\section{Graphene domains on iridium: what moves the saturated density?}

\subsection{Question}

Ethylene decomposes on a hot iridium surface, and the carbon it leaves behind nucleates graphene domains. Starting from one reference run, make one of these changes at a time:
\begin{enumerate}
\item[(a)] the ethylene pressure is multiplied by 10;
\item[(b)] the substrate is heated from 1100 K to 1200 K at the same pressure;
\item[(c)] the diffusion barrier of the carbon adatoms is raised by 0.1 eV;
\item[(d)] the binding energy of the critical cluster is raised by 0.1 eV;
\item[(e)] the substrate is heated as in (b), and the pressure is adjusted to restore the reference density.
\end{enumerate}
Does the saturated domain density rise or fall in (a) to (d), and by what factor? Which way must the pressure move in (e), and how far?

\subsection{Model and result}

Densities are counted per surface site: $n_1$ for carbon adatoms and $N$ for stable domains. The flux $F$ is the number of carbon atoms delivered per site and second. The diffusivity $D$ is in units of site area per second, so both $F$ and $D$ have the unit $\mathrm{s^{-1}}$. The premises are:
\begin{itemize}
\item Condensation is complete: no carbon desorbs or dissolves in the metal.
\item The domains cover so little area that the supply is that of the bare surface.
\item Clusters of up to $i$ atoms are in equilibrium with the adatoms. One more atom makes a cluster of $i$ atoms stable.
\item Stable domains are immobile and do not merge while nucleation lasts. They and the critical clusters capture adatoms with the same constant capture number $\sigma$.
\item Capture by stable domains balances the supply, and this balance is extended back to zero dose, where $N=0$.
\item Nucleation ends at a fixed carbon dose $\theta_s$ per site. The saturated density is the value of $N$ at that dose.
\end{itemize}

The balance of supply and capture gives
\begin{equation}
F=\sigma D n_1 N
\quad\Rightarrow\quad
n_1=\frac{F}{\sigma D N}.
\label{eq:adatom}
\end{equation}
Let $E_i>0$ be the energy released when $i$ separate adatoms form the critical cluster, with one arrangement per site. For dilute adatoms, the Walton relation gives the critical-cluster density $n_i=n_1^{\,i}\exp(E_i/k_BT)$. A domain is born when such a cluster captures an adatom, at the rate $\sigma D n_1 n_i$. With the dose $\theta=Ft$ as the clock,
\begin{equation}
\frac{dN}{d\theta}=\frac{\sigma D}{F}\,n_1^{\,i+1}e^{E_i/k_BT}
=\left(\frac{F}{\sigma D}\right)^{i}e^{E_i/k_BT}\,N^{-(i+1)} .
\label{eq:birth}
\end{equation}
Multiplying by $N^{i+1}$ and integrating from zero dose to $\theta_s$ gives
\begin{equation}
N=\left[(i+2)\,\theta_s\right]^{\frac{1}{i+2}}
\left(\frac{F}{\sigma D}\right)^{\frac{i}{i+2}}
\exp\!\left[\frac{E_i}{(i+2)k_BT}\right].
\label{eq:density}
\end{equation}
At fixed $\theta_s$ and $\sigma$ this is the scaling law $N\propto(F/D)^{i/(i+2)}\exp[E_i/((i+2)k_BT)]$.

\subsection{Reasoning first}

Equation~\eqref{eq:birth} contains a drive and a brake. The drive is the group $G=(F/D)^i\exp(E_i/k_BT)$. The brake is $N^{-(i+1)}$: domains already present drain the adatoms that new ones need. Integration turns the brake into the power $i+2$, so $N\propto G^{1/(i+2)}$. To predict a response, find the change in $G$, then take the root.

\textbf{(a) More ethylene: up, but less than in proportion.} At a given domain density, a higher flux raises the adatom density, so more domains are born per unit dose. The exponent $i/(i+2)$ lies between 0 and 1, so the density grows by a smaller factor than the pressure.

\textbf{(b) Hotter substrate: down.} Faster adatoms reach existing domains sooner, which lowers $n_1$ at a given $N$. Critical clusters also become rarer at a given $n_1$. Both effects reduce $G$.

\textbf{(c) Higher diffusion barrier: up.} Slower adatoms accumulate between domains. Slower diffusion also delays each capture that creates a domain, but this costs one power of $D$, while the adatom density in Eq.~\eqref{eq:birth} gains $i+1$ powers of $1/D$. The net drive is $D^{-i}$.

\textbf{(d) Stronger binding: up, but less than in (c) for $i>1$.} More critical clusters exist at the same $n_1$. The binding energy enters $\ln G$ once, whereas the barrier enters it $i$ times.

\textbf{(e) Hotter at constant density: the pressure must rise.} It must rise by a larger factor than $D$ does, because the flux has to make up for the weaker clustering as well as for the faster diffusion.

\subsection{Then the calculation}

Every ethylene molecule that strikes the surface is assumed to decompose, leave two carbon adatoms and lose its hydrogen. For an ideal gas at pressure $p$ and temperature $T_g$, with molecular mass $m$ and $n_s$ surface sites per area, the carbon flux is
\begin{equation}
F=\frac{2p}{n_s\sqrt{2\pi m k_BT_g}} .
\label{eq:flux}
\end{equation}
The diffusivity is taken as $D=D_0\exp(-E_d/k_BT)$. The gas temperature stays fixed when the substrate is heated, so $F$ does not change in (b).

The reference run has $p=$ 10⁻⁶ Pa, $T_g=$ 300 K, $m=$ 28 amu and $T=$ 1100 K. The remaining parameters are assumed: $n_s=$ 16 $\mathrm{nm^{-2}}$, $i=$ 5, $D_0=$ 10¹³ $\mathrm{s^{-1}}$, $E_d=$ 0.8 eV, $E_i=$ 2 eV, $\sigma=$ 5 and $\theta_s=$ 0.1. The numerical results therefore belong to this model, not to iridium as a measured material. Each change leaves all parameters that it does not name, including $i$, at their reference values.

These inputs give $F=$ 0.00359 $\mathrm{s^{-1}}$ and $D=$ 2.16 × 10⁹ $\mathrm{s^{-1}}$. Equation~\eqref{eq:density} then gives an areal density $n_sN$ of 0.378 domains per $\mu\mathrm{m}^2$.

For the changes, write Eq.~\eqref{eq:density} as
\begin{equation}
\ln N=\text{const}+\frac{i}{i+2}\ln p+\frac{E_a}{k_BT},
\qquad
E_a=\frac{E_i+iE_d}{i+2}.
\label{eq:log}
\end{equation}
Here $E_a=$ 0.857 eV. With $r$ for the new density divided by the reference density, $T'$ for the higher substrate temperature and $\delta$ for the energy increase in (c) or (d),
\begin{equation}
\begin{aligned}
r_a&=\left(\frac{p'}{p}\right)^{\frac{i}{i+2}}, &
r_b&=\exp\!\left[\frac{E_a}{k_B}\left(\frac1{T'}-\frac1T\right)\right],\\
r_c&=\exp\!\left[\frac{i\,\delta}{(i+2)k_BT}\right], &
r_d&=\exp\!\left[\frac{\delta}{(i+2)k_BT}\right].
\end{aligned}
\label{eq:ratios}
\end{equation}
For (e), setting the total change of $\ln N$ to zero gives
\begin{equation}
\frac{p'}{p}=\exp\!\left[\frac{E_i+iE_d}{i\,k_B}\left(\frac1T-\frac1{T'}\right)\right].
\label{eq:compensate}
\end{equation}

\begin{center}
\begin{tabular}{llll}
Change & Response & Factor in $N$ & Domains per $\mu\mathrm{m}^2$\\
\hline
(a) pressure up & rises & 5.18 & 1.96\\
(b) substrate hotter & falls & 0.471 & 0.178\\
(c) barrier up & rises & 2.12 & 0.804\\
(d) binding up & rises & 1.16 & 0.440\\
(e) hotter, pressure adjusted & unchanged & 1 & 0.378\\
\end{tabular}
\end{center}

In (e) the pressure must be multiplied by 2.87. The diffusivity rises by a factor of 2.02 over the same temperature step, so the pressure factor is the larger one, as reasoned.

All four lines rise with the same slope $i/(i+2)$ when the saturated domain density is plotted against the ethylene pressure on logarithmic axes. One line has the reference parameters, and each of the others has only the change (b), (c) or (d), with the gas temperature and the dose $\theta_s$ held fixed. The line for the substrate at 1200 K reaches the reference density only at 2.87 × 10⁻⁶ Pa, which is the adjustment in (e), while the reference line reaches it at 10⁻⁶ Pa.

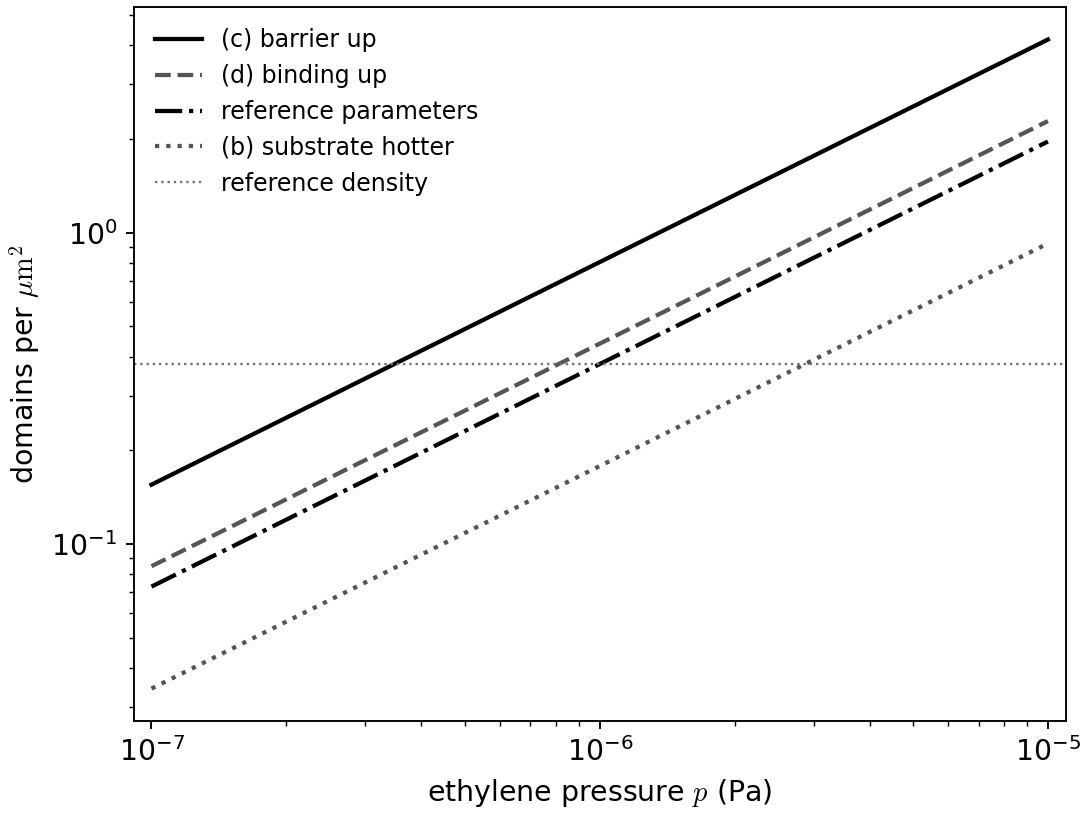

\subsection{Two checks on the premises}

\textbf{Is the adatom balance consistent?} Equation~\eqref{eq:adatom} omits the change in stored adatoms. From Eqs.~\eqref{eq:adatom} and \eqref{eq:density}, $n_1\propto\theta^{-1/(i+2)}$ during the run, so
\begin{equation}
\left|\frac{dn_1}{d\theta}\right|=\frac{n_1}{(i+2)\theta}.
\label{eq:storage}
\end{equation}
This is the omitted term divided by the supply $F$. At the end of nucleation in the reference run it equals 2.0 × 10⁻⁵.

\textbf{Does the choice of $\theta_s$ matter?} Doubling $\theta_s$ multiplies each density by $2^{1/(i+2)}$, which is 1.10 here. The ratios in Eq.~\eqref{eq:ratios} and the pressure factor in Eq.~\eqref{eq:compensate} do not contain $\theta_s$, so they stay the same.